\section{Apparent output conductance of a self-heated transistor}

A lateral double-diffused silicon power MOSFET (LDMOS transistor) is held at a fixed gate voltage. Its drain--source voltage is $V>0$ and its drain current is $I>0$. When $V$ is raised slowly, the current changes for two reasons: the drain field changes, and the transistor warms. The slope of the static curve contains both effects, while the isothermal output conductance of a circuit model contains the first alone. The result below connects the two.

\subsection{Premises and conventions}

The whole current path, channel and drift region together, has one temperature $T$. The current is then a function of two variables,
\begin{equation}
I=f(V,T),
\label{eq:law}
\end{equation}
which is taken to be continuously differentiable. Its two slopes are
\begin{equation}
g_0=\left(\frac{\partial f}{\partial V}\right)_T ,\qquad
b=-\left(\frac{\partial f}{\partial T}\right)_V .
\label{eq:slopes}
\end{equation}
With this sign, $b>0$ means that the current falls when the transistor warms at constant voltages. Both slopes are taken at the operating point, that is, at the temperature $T$ of the heated transistor and not at the temperature $T_0$ of its base.

The gate draws no static current, so the electrical power is $P=VI$, and all of it leaves as heat through a constant thermal resistance $R>0$ to the base at fixed $T_0$. In the steady state
\begin{equation}
T=T_0+RVI .
\label{eq:heat}
\end{equation}
The apparent, or static, output conductance is the slope $g=dI/dV$ of the curve on which equations (\ref{eq:law}) and (\ref{eq:heat}) hold together. The result is
\begin{equation}
g=\frac{g_0-bRI}{1+bRV}.
\label{eq:result}
\end{equation}
For $b>0$ the denominator exceeds 1, so the sign of $g$ is that of the numerator. The static slope is negative when $bRI>g_0$.

\subsection{First derivation: differentiate the static curve}

Insert equation (\ref{eq:heat}) into equation (\ref{eq:law}). The static current $I(V)$ satisfies
\begin{equation}
F(V,I)=I-f(V,\,T_0+RVI)=0 .
\label{eq:implicit}
\end{equation}
The current stands on both sides, because it helps to set the temperature on which it depends. By the implicit function theorem, equation (\ref{eq:implicit}) defines a differentiable curve $I(V)$ near the operating point if $\partial F/\partial I\neq0$. The chain rule gives
\begin{equation}
\frac{\partial F}{\partial I}
=1-\frac{\partial f}{\partial T}\,RV
=1+bRV .
\end{equation}
Now differentiate $I=f(V,T_0+RVI)$ along the curve. The temperature changes at the rate
\begin{equation}
\frac{dT}{dV}=R\left(I+V\frac{dI}{dV}\right)=R\,(I+Vg),
\end{equation}
and therefore
\begin{equation}
g=g_0-b\,\frac{dT}{dV}=g_0-bRI-bRV\,g .
\end{equation}
Collecting the terms in $g$ yields
\begin{equation}
(1+bRV)\,g=g_0-bRI ,
\end{equation}
and division by $1+bRV$ gives equation (\ref{eq:result}).

The two thermal terms have separate origins. The term $bRI$ comes from the extra power that the present current delivers at a higher voltage. The term $bRV$ comes from the change of power caused by the change of current itself; for $b>0$ it is a negative feedback and reduces the magnitude of the slope.

\subsection{Second derivation: follow a voltage step in time}

The second route starts from the energy balance in time. Give the transistor a constant heat capacity $C$. Its temperature $T'(t)$ obeys
\begin{equation}
C\,\frac{dT'}{dt}=P(t)-\frac{T'(t)-T_0}{R}.
\label{eq:balance}
\end{equation}
Before $t=0$ the transistor rests in the steady state $(V,I,T)$. At $t=0$ the drain voltage is raised by a small constant amount $\delta V$. Write $\theta(t)=T'(t)-T$ for the additional temperature rise and $\delta i(t)$ for the change of current. The current follows the momentary voltage and temperature, and charging currents of the device capacitances are left out. To first order in $\delta V$,
\begin{equation}
\delta i(t)=g_0\,\delta V-b\,\theta(t),
\label{eq:di}
\end{equation}
and the change of power is
\begin{equation}
\delta P(t)=I\,\delta V+V\,\delta i(t)
=(I+g_0V)\,\delta V-bV\,\theta(t).
\end{equation}
Subtracting the steady balance from equation (\ref{eq:balance}) leaves
\begin{equation}
C\,\frac{d\theta}{dt}=(I+g_0V)\,\delta V-\frac{1+bRV}{R}\,\theta .
\end{equation}
This is a linear equation with constant coefficients. With $\theta(0)=0$ its solution is
\begin{equation}
\theta(t)=\frac{R\,(I+g_0V)}{1+bRV}\,\delta V\left(1-e^{-t/\tau}\right),
\qquad
\tau=\frac{RC}{1+bRV}.
\label{eq:theta}
\end{equation}
Put this into equation (\ref{eq:di}). Directly after the step, $\theta=0$ and $\delta i/\delta V=g_0$, the isothermal conductance. For $1+bRV>0$ the exponential dies out, and the final value is
\begin{equation}
\frac{\delta i(\infty)}{\delta V}
=g_0-\frac{bR\,(I+g_0V)}{1+bRV}
=\frac{g_0+bRVg_0-bRI-bRVg_0}{1+bRV}
=\frac{g_0-bRI}{1+bRV}.
\end{equation}
This is equation (\ref{eq:result}) again. The heat capacity has dropped out of the final value; it sets the time in which the value is reached. The full response can be written as
\begin{equation}
\frac{\delta i(t)}{\delta V}=g+(g_0-g)\,e^{-t/\tau}.
\label{eq:transient}
\end{equation}
If $g_0>0$ and $g<0$, the current first jumps up, then sinks, and passes its old value at
\begin{equation}
t_\times=\tau\,\ln\!\left(1-\frac{g_0}{g}\right).
\label{eq:cross}
\end{equation}

\subsection{What each route assumes}

Both routes use a fixed gate voltage, one temperature for the current path, a differentiable current law, the power $VI$, and a constant $R$ to a base at fixed temperature.

The first route adds the condition $1+bRV\neq0$. It needs no heat capacity and makes no statement about stability. It also shows what replaces $R$ if the temperature rise is a nonlinear function $\Theta(P)$: the chain rule then gives $dT=\Theta'(P)\,dP$, so the differential thermal resistance $\Theta'(P)$ takes the place of $R$ in equation (\ref{eq:result}).

The second route adds a single constant heat capacity, a current that follows voltage and temperature without delay, and the stronger condition $1+bRV>0$. In return it gives the time constant and identifies $g_0$ and $g$ as the early and late values of one response. If $b$ is so negative that $1+bRV<0$, the exponential grows, and the transistor does not settle at the neighbouring steady state.

\subsection{Two consequences}

Add $I/V$ to both sides of equation (\ref{eq:result}):
\begin{equation}
g+\frac{I}{V}=\frac{g_0+I/V}{1+bRV}.
\label{eq:compact}
\end{equation}
For $g_0\ge0$ and $b>0$ the right-hand side is positive, so $g>-I/V$. Since $dP/dV=I+Vg$, the power, and with it the temperature, rises with drain voltage even where the current falls.

Solving equation (\ref{eq:result}) for the isothermal conductance gives the correction of a static reading:
\begin{equation}
g_0=(1+bRV)\,g+bRI .
\label{eq:correct}
\end{equation}
A flat static curve, $g=0$, therefore means $g_0=bRI$ and not a vanishing isothermal conductance.

\subsection{Worked example: a model LDMOS transistor}

Take a model transistor in saturation with the assumed current law
\begin{equation}
f(V,T)=I_a\left(1+\frac{V}{V_A}\right)\left(\frac{T}{T_0}\right)^{-m}.
\label{eq:model}
\end{equation}
The gate voltage sets the current scale $I_a$. The assumed parameters are $V_A=100$ V, $m=1.5$, $R=20$ K/W and $C=0.05$ mJ/K. The base is at $T_0=300$ K and the drain at $V=20$ V. Differentiation of equation (\ref{eq:model}) gives
\begin{equation}
g_0=\frac{I}{V+V_A},\qquad b=\frac{mI}{T}.
\end{equation}
The temperature follows from equation (\ref{eq:heat}), which with $u=T/T_0$ reads
\begin{equation}
u=1+\frac{RVI_a}{T_0}\left(1+\frac{V}{V_A}\right)u^{-m}.
\end{equation}
Solving for $u$ at two gate settings, with assumed values of $I_a$, gives the following operating points.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Low drive & High drive \\
\hline
$I_a$ (A) & $0.04$ & $0.2$ \\
$T$ (K) & $318$ & $370$ \\
$I$ (mA) & $44.1$ & $175$ \\
$g_0$ (mA/V) & $0.367$ & $1.46$ \\
$b$ (mA/K) & $0.208$ & $0.710$ \\
$bRI$ (mA/V) & $0.183$ & $2.49$ \\
$1+bRV$ & $1.08$ & $1.28$ \\
$g$ (mA/V) & $0.170$ & $-0.800$ \\
\hline
\end{tabular}
\end{center}

At low drive the static slope is positive but smaller than $g_0$; at high drive it is negative. As a check, the static current can be solved at drain voltages $0.05$ V above and below the operating point. The difference quotients are $0.170$ and $-0.800$ mA/V, in agreement with the last row.

The drain voltage $V$ is varied in the plot of the static current at both gate settings, with $V_A=100$ V, $m=1.5$, $R=20$ K/W and $T_0=300$ K held fixed. The isothermal curves keep the temperatures of the operating points, 318 K at low drive and 370 K at high drive, and cross the static curves at $V=20$ V. Both isothermal curves rise, whereas the static curve rises less steeply at low drive and falls at high drive.

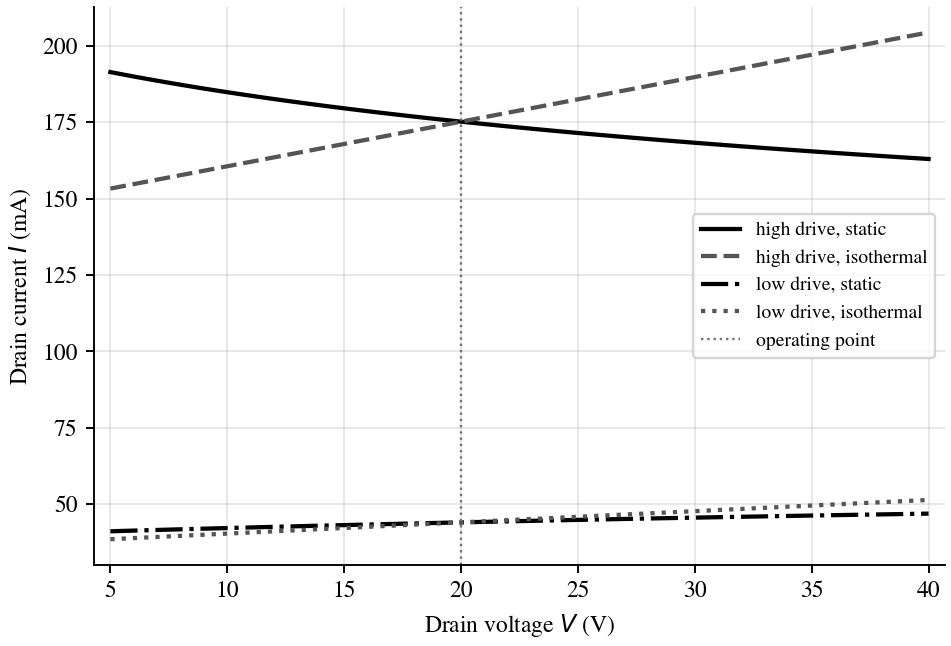

The boundary between the two signs follows from $bRI=g_0$. Inserting the slopes of the model and $T=T_0+RVI$ gives
\begin{equation}
mRI\,(V+V_A)=T_0+RVI ,
\end{equation}
and hence the threshold current
\begin{equation}
I_\times=\frac{T_0}{R\,[\,m(V+V_A)-V\,]} .
\end{equation}
For $m\geq1$ the bracket is positive, and the static slope is negative for $I>I_\times$. Here $I_\times=93.8$ mA, which lies between the two currents of the table.

\paragraph{Time scale.}
At high drive equation (\ref{eq:theta}) gives $\tau=0.779$ ms. After a small upward voltage step the current returns to its old value at $t_\times=0.808$ ms, by equation (\ref{eq:cross}), and then settles below it.

\paragraph{Hot slopes, not cold ones.}
Suppose that $g_0$ and $b$ at high drive were taken at the base temperature $T_0$ and combined with the static current $I$. Equation (\ref{eq:result}) would then return $-1.49$ mA/V, which is $1.86$ times the true static slope. The slopes have to belong to the temperature $T$ of the heated transistor.

\paragraph{How to obtain the hot slopes.}
Set the base itself to $T$, start from zero power, and apply the drain voltage in a pulse of length $t_p$. The transistor starts at $T$, and for $b>0$ its power during the pulse does not exceed $VI$. Equation (\ref{eq:balance}), with the base now at $T$, bounds the temperature rise by $VIt_p/C$. For $t_p=500$ ns at high drive this is $35.0$ mK. Pulses at neighbouring drain voltages then give $g_0$, and pulses at neighbouring base temperatures give $b$. With $R$ known, equation (\ref{eq:result}) predicts the static slope from these two readings.